# Ion-neutral synergy from steady surface coverage

When chlorine atoms and argon ions strike silicon together, the chlorine supplies adsorbed atoms and the ions remove them along with silicon. For a neutral flux $J_n$, an ion flux $J_i$, a sticking probability $s$ on empty sites and a yield $Y$ from a fully covered surface, the steady removal rate of chlorine is

$$
R=\frac{Y J_i\, s J_n}{Y J_i+s J_n}.
$$

The derivation below starts from events on a single surface site. It then gives the time in which the steady state is reached, the response of the rate to each flux, and the effect of noise in a computed flux.

## Premises and conventions

Both fluxes count particles per unit time and per unit area of the local surface. The adsorbed unit is one chlorine atom, and $R$ counts removed chlorine atoms per unit area and time. The premises are these:

1. **Sites.** The surface has $N_s$ equivalent sites per unit area. Each site is empty or holds one chlorine atom. Removal exposes fresh silicon with the same site density.
2. **Adsorption.** A chlorine atom that arrives at an empty site sticks with probability $s$. An atom that arrives at an occupied site leaves again.
3. **Ion action.** Each ion clears a set of sites with mean number $Y$, whatever the coverage. Occupied sites in the set lose their chlorine, and empty sites release nothing. All sites are equally likely to be in the set.
4. **Random arrivals.** Particles arrive independently at random times, so the chance that a site is struck in the next short interval doesn't depend on its present state.
5. **No other channels.** Thermal desorption, etching by chlorine without ions, sputtering of bare silicon, redeposition and exchange of chlorine between sites are left out of the model.
6. **Constant fluxes.** $J_n$ and $J_i$ are positive and constant while the coverage settles.

The coverage $\theta$ is the expected fraction of occupied sites. Two abbreviations shorten the algebra:

$$
A=Y J_i,\qquad B=s J_n .
$$

$A$ is the removal rate from a fully covered surface. $B$ is the adsorption rate on an empty surface. Both have the unit of a flux.

## Step 1: The balance for one site

Let $p(t)$ be the probability that a given site is occupied.

The neutral flux delivers $J_n$ atoms per unit area and time, shared equally by $N_s$ sites. One site therefore receives $J_n/N_s$ atoms per unit time. If it is empty, it fills at the rate $sJ_n/N_s=B/N_s$.

The ions perform $YJ_i$ clearings per unit area and time, because each of the $J_i$ ions clears $Y$ sites on average. One site is cleared $YJ_i/N_s=A/N_s$ times per unit time. If it is occupied, it empties at this rate.

The site is empty with probability $1-p$ and occupied with probability $p$. By premise 4, the event rates multiply these probabilities:

$$
\frac{dp}{dt}=\frac{B}{N_s}(1-p)-\frac{A}{N_s}\,p .
$$

Averaging over all sites replaces $p$ by $\theta$, because the equation is linear in $p$ and its coefficients are the same for each site. Multiplication by $N_s$ gives the coverage balance

$$
N_s\frac{d\theta}{dt}=B(1-\theta)-A\theta .
$$

An ion may clear several neighbouring sites at once. This correlates their occupations, but the mean balance contains no product of occupations and keeps its form.

## Step 2: The steady coverage and its approach

In the steady state the left side vanishes, so $B(1-\theta)=A\theta$. Collecting the terms in $\theta$ gives $B=(A+B)\theta$, and hence

$$
\theta_s=\frac{B}{A+B}=\frac{sJ_n}{YJ_i+sJ_n}.
$$

To show that the surface reaches this state, write $\theta=\theta_s+\eta$. The constant terms cancel by the definition of $\theta_s$, which leaves

$$
N_s\frac{d\eta}{dt}=-(A+B)\eta .
$$

With the initial coverage $\theta_0$, the solution is

$$
\theta(t)=\theta_s+(\theta_0-\theta_s)e^{-t/\tau},\qquad
\tau=\frac{N_s}{A+B}.
$$

Since $A+B>0$, the deviation decays from any initial coverage. The steady state is therefore unique and stable.

## Step 3: The removal rate

The ions attempt $A$ clearings per unit area and time, and a fraction $\theta_s$ of them finds an occupied site. The removal rate is therefore

$$
R=A\theta_s=\frac{AB}{A+B}=\frac{YJ_i\,sJ_n}{YJ_i+sJ_n}.
$$

The adsorption side gives the same value:

$$
B(1-\theta_s)=B\,\frac{A}{A+B}=R .
$$

Taking the reciprocal of $R$ gives

$$
\frac1R=\frac{A+B}{AB}=\frac1A+\frac1B
=\frac{1}{YJ_i}+\frac{1}{sJ_n}.
$$

This is the series combination: the reciprocals of the two limiting rates add.

The sum also follows from the cycle of one site. An empty site with filling rate $k=B/N_s$ has an exponentially distributed waiting time, whose mean is

$$
\int_0^\infty t\,k e^{-kt}\,dt=\frac1k=\frac{N_s}{B}.
$$

An occupied site waits $N_s/A$ on average for its removal. One full cycle takes $N_s/A+N_s/B$ on average and removes one chlorine atom. The $N_s$ sites per unit area together remove

$$
\frac{N_s}{N_s/A+N_s/B}=\frac{AB}{A+B}=R
$$

atoms per unit area and time. The reciprocals add because the two waiting times follow one another.

## Step 4: Limits and synergy

Let $m$ be the smaller and $M$ the larger of $A$ and $B$. Then

$$
R=m\,\frac{M}{m+M},\qquad \frac12\le\frac{M}{m+M}<1,
$$

so that $m/2\le R<m$. The rate lies below both limiting rates, and it equals half of either one when $A=B$.

- For $B/A\to\infty$, the coverage tends to 1 and $R\to YJ_i$. This is the ion-limited rate.
- For $A/B\to\infty$, the coverage tends to 0 and $R\to sJ_n$. This is the neutral-limited rate.

If the ions are switched off while the neutrals stay on, the surface fills and the steady removal rate is zero. If the neutrals are switched off while the ions stay on, the surface empties and the steady removal rate is again zero. With both fluxes present, $R>0$. The joint rate thus exceeds the sum of the two separate steady rates, which is the synergy of the model.

The response to small relative changes follows from $\ln R=\ln A+\ln B-\ln(A+B)$:

$$
\frac{\partial\ln R}{\partial\ln J_i}=1-\frac{A}{A+B}=\theta_s,
\qquad
\frac{\partial\ln R}{\partial\ln J_n}=1-\frac{B}{A+B}=1-\theta_s .
$$

Here $Y$ and $s$ are held fixed. The coverage is therefore the local exponent of the ion flux, and the empty fraction is the local exponent of the neutral flux.

## Step 5: From chlorine removal to surface motion

Let each removed silicon atom take $x$ chlorine atoms with it on average, and let the solid contain $n$ silicon atoms per unit volume. The surface loses $R/x$ silicon atoms per unit area and time, so it recedes along its normal at the speed

$$
v=\frac{R}{x n}.
$$

A level-set calculation can use this speed if the coverage settles while the front moves by much less than a grid spacing $\Delta$. The distance covered at the steady speed during one relaxation time is

$$
v\tau=\frac{1}{xn}\,\frac{AB}{A+B}\,\frac{N_s}{A+B}
=\theta_s(1-\theta_s)\frac{N_s}{xn}
\le\frac{N_s}{4xn}.
$$

The bound holds because $\theta_s(1-\theta_s)=\tfrac14-(\theta_s-\tfrac12)^2$. It contains neither flux, so it covers all surface elements with the same $N_s$, $x$ and $n$.

## Step 6: A changed neutral flux

Let the neutral flux change by a factor $\lambda\ge0$ while the ion flux stays fixed. Then $B$ becomes $\lambda B$, and division by the original rate gives

$$
\frac{R(\lambda B)}{R(B)}
=\frac{\lambda(A+B)}{A+\lambda B}
=\frac{\lambda}{1-\theta_s+\lambda\theta_s}.
$$

The last form follows on dividing numerator and denominator by $A+B$. In it, $\theta_s$ is the coverage at the original flux. For $0<\lambda<1$ the denominator lies below 1, so the rate falls by a smaller factor than the neutral flux.

### Shadowing in a mask opening

Consider flat silicon at the bottom of a long opening with vertical mask walls, width $w$ and depth $d$. The neutral gas above the mask is isotropic, and atoms cross the opening without collisions. The mask walls remove each chlorine atom that strikes them from the supply. The ions travel vertically and reach the floor with their full flux.

At the midline of the floor, let $\psi$ be the angle of an incoming path from the vertical, measured in the cross-section of the opening. Let $\chi$ be the angle between the path and that cross-section. The solid-angle element is $\cos\chi\,d\chi\,d\psi$, and the cosine of the angle to the floor normal is $\cos\chi\cos\psi$. An isotropic gas delivers a flux proportional to the product of the two.

The path is open if $|\psi|<\beta$ with $\tan\beta=w/(2d)$. There is no limit on $\chi$ other than $\pm\pi/2$, because the opening is long. Without the mask, the integral over the half-space is $\pi$. The fraction of the neutral flux that reaches the midline is

$$
g=\frac1\pi\int_{-\beta}^{\beta}\cos\psi\,d\psi
\int_{-\pi/2}^{\pi/2}\cos^2\chi\,d\chi
=\sin\beta=\frac{w}{\sqrt{w^2+4d^2}} .
$$

The inner integral equals $\pi/2$ and the outer one equals $2\sin\beta$. Atoms that leave the flat floor can't strike it again directly, and those that meet a wall are lost. No re-emitted flux has to be added, and the rate at the midline follows with $\lambda=g$.

### Noise in a Monte Carlo flux

Suppose a simulation estimates the neutral flux from the number $K$ of particles that hit a surface element. Let $K$ be a Poisson count with mean $\bar K$, and let the ion flux be known. The estimated flux is the true flux times $\lambda=K/\bar K=1+\delta$. The relative error $\delta$ has mean zero and variance $1/\bar K$.

Inserting $\lambda=1+\delta$ and separating the linear term gives

$$
\frac{1+\delta}{1+\theta_s\delta}
=1+(1-\theta_s)\delta-\theta_s(1-\theta_s)\frac{\delta^2}{1+\theta_s\delta}.
$$

The linear term averages to zero. The relative deficit of the expected rate is therefore

$$
b=\theta_s(1-\theta_s)\left\langle\frac{\delta^2}{1+\theta_s\delta}\right\rangle .
$$

Since $K\ge0$, we have $\delta\ge-1$ and $1+\theta_s\delta\ge1-\theta_s>0$. It follows that

$$
0<b\le\frac{\theta_s}{\bar K}.
$$

An unbiased flux thus gives a rate that is too low on average. Replacing the denominator by 1, which is the leading order in small $\delta$, gives the estimate $b\approx\theta_s(1-\theta_s)/\bar K$.

Averaging the rates from several independent tallies leaves $b$ unchanged. Pooling the hits first and then applying the rate formula raises $\bar K$ and lowers the bound. The fluxes should therefore be averaged before the rate is computed.

## Numerical illustration: chlorine atoms and argon ions on silicon

The surface is a model of chlorinated silicon. The given fluxes are $J_n=$ 2 × 10¹⁷ cm⁻² s⁻¹ for chlorine atoms and $J_i=$ 10¹⁶ cm⁻² s⁻¹ for argon ions. The assumed model parameters are:

- sticking probability $s=$ 0.3
- yield $Y=$ 3 chlorine atoms per ion
- chlorine atoms per removed silicon atom $x=$ 2
- site density $N_s=$ 10¹⁵ cm⁻²
- silicon atom density $n=$ 5 × 10²² cm⁻³

An open area is compared with the midline of a mask opening of width 50 nm and depth 100 nm.

The ion-limited rate is $A=$ 3.00 × 10¹⁶ cm⁻² s⁻¹ at both places. The opening passes the fraction $g=$ 0.243 of the neutral flux. The formulas above then give:

| Quantity | Open area | Midline of opening |
|---|---|---|
| Neutral-limited rate $B$ (cm⁻² s⁻¹) | 6.00 × 10¹⁶ | 1.46 × 10¹⁶ |
| Steady coverage $\theta_s$ | 0.667 | 0.327 |
| Chlorine removal rate $R$ (cm⁻² s⁻¹) | 2.00 × 10¹⁶ | 9.80 × 10¹⁵ |
| Recession speed $v$ (nm/s) | 2 | 0.980 |
| Relaxation time $\tau$ (ms) | 11.1 | 22.4 |

In the open area $B>A$, so the ion-limited rate is the smaller of the two limits. In the opening $B<A$, and the neutral-limited rate is the smaller one. The recession speed falls to 0.490 of its open-area value, while the neutral flux falls to 0.243 of its own.

The full removal rate $R$ is compared with its neutral-limited and ion-limited values as the local neutral flux varies, with $J_i=$ 10¹⁶ cm⁻² s⁻¹, $s=$ 0.3 and $Y=$ 3 held fixed. The full rate stays below both limits, approaches the neutral-limited rate at low flux and bends towards the ion-limited rate at high flux. The midline of the opening and the open area lie on opposite sides of the crossing of the two limits, where $R$ is half of either one.

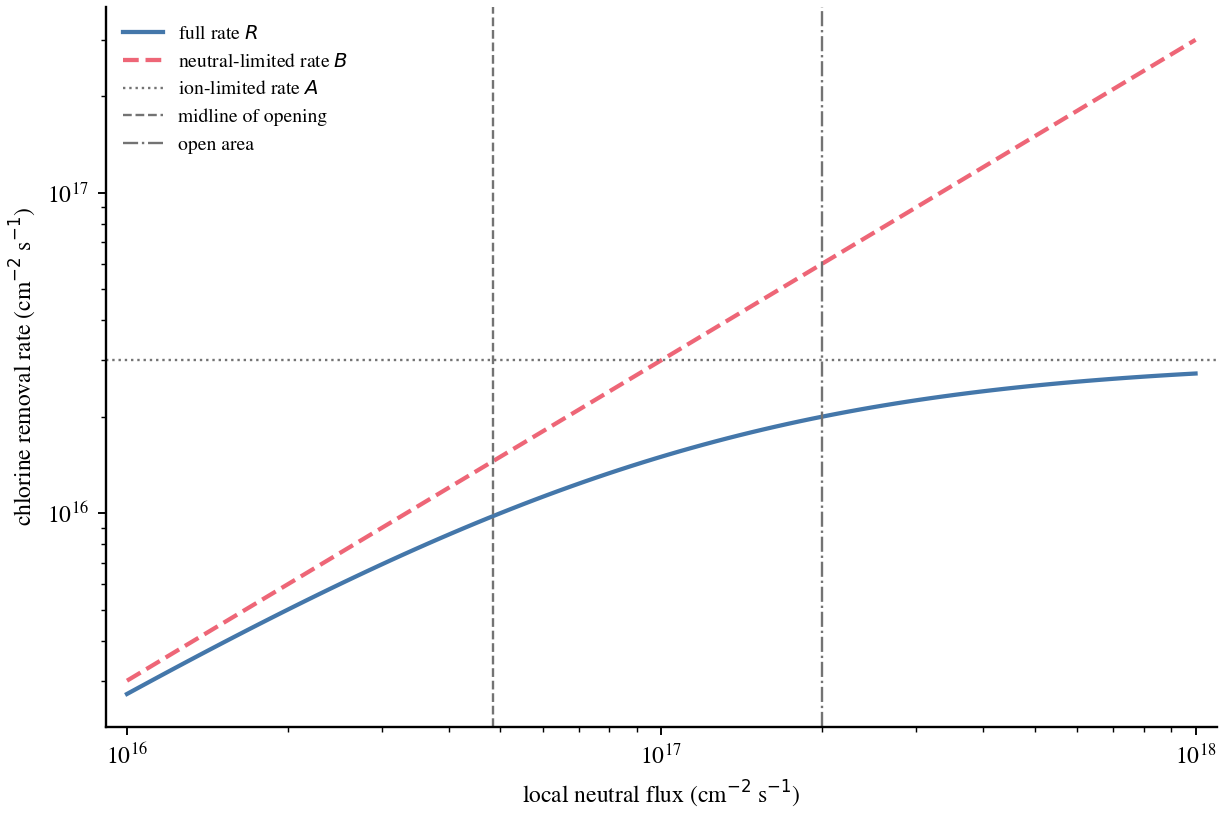

At its steady speed, the front moves by at most $N_s/(4xn)=$ 0.0250 nm during one relaxation time. For a given grid spacing of 1 nm, the front needs at least 40 relaxation times to cross one cell at its steady speed.

Finally, let a surface element at the midline collect 25 neutral hits on average. Summing the rate over the Poisson distribution gives a mean deficit of $b=$ 0.879 %. The leading-order estimate is 0.880 %, and the upper bound is 1.31 %.